# Capacitance and the field inside a tunnel junction

A coherent, undoped In$_{0.3}$Ga$_{0.7}$N layer lies between heavily doped n-GaN and p-GaN on Ga-polar material. The figure shows a depletion model at zero bias, with no mobile carriers in the layer. $\Delta P$ is the layer's polarization in excess of GaN's; the example layer has the value marked in panel (a).

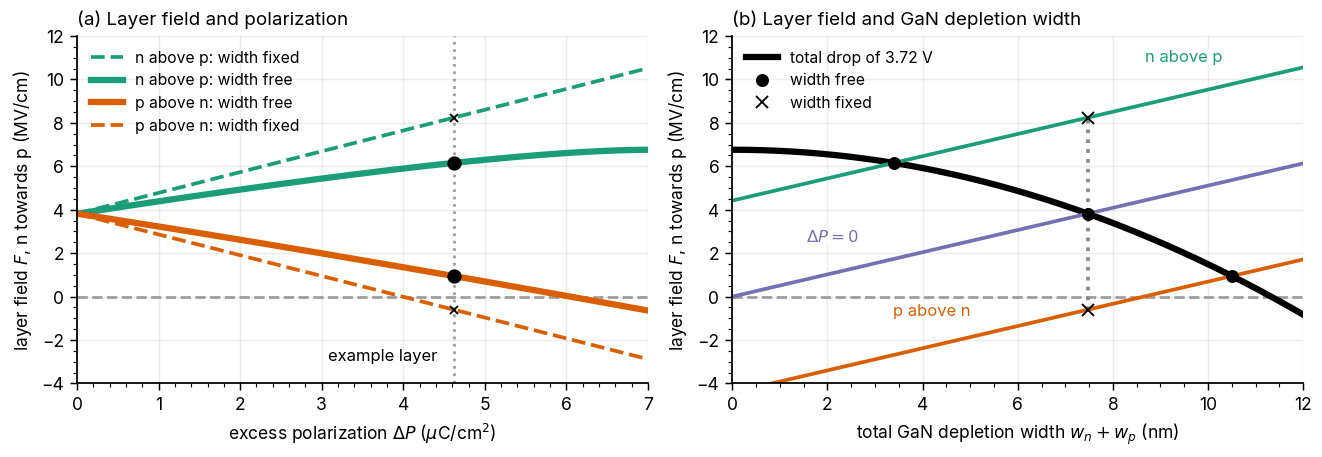

## Exercise

An electrical bridge measures capacitance. Optical spectroscopy can follow the layer field through the Stark shift.

For the example layer in each growth order, predict:

1. the small-signal capacitance per area, $C$;
2. the change in layer field, $\delta F$, under 0.1 V of reverse bias.

The relative permittivities are 10.4 for GaN ($\epsilon_g$) and 11.8 for the layer ($\epsilon_i$). The layer thickness $d$ is not given.

## Solution

**Thickness.** Where the black curve in (b) meets the left axis, GaN has no depletion width, so the layer takes the whole 3.72 V. Dividing this voltage by the field read there gives $d\approx5.5$ nm.

**Widths.** The depletion edges can move, so use the black dots on the teal and orange lines: $W=w_n+w_p\approx3.4$ nm for n above p and 10.5 nm for p above n.

**Link.** A small bias $\delta V$ adds charge $\delta D$ per area at the depletion edges. The polarization charge stays fixed, so $\delta F=\delta D/\epsilon_i$ and

$$\delta V=\delta D\left(\frac{d}{\epsilon_i}+\frac{W}{\epsilon_g}\right),\qquad C=\frac{\delta D}{\delta V},\qquad \delta F=\frac{C\,\delta V}{\epsilon_i}.$$

| Order | $C$ (μF/cm²) | $\delta F$ (MV/cm) |
|---|---:|---:|
| n above p | 1.12 | 0.11 |
| p above n | 0.60 | 0.057 |

The bridge reading therefore predicts the optical response without a separate value of $\Delta P$: polarization enters through $W$. The layer with the stronger field also gains more field from the same bias, because it takes about 59% of the added voltage, against 32% in the reverse order.

For n above p, electrons are expected to collect in a real layer. Their charge also responds to bias, so there this simple link is only a first estimate.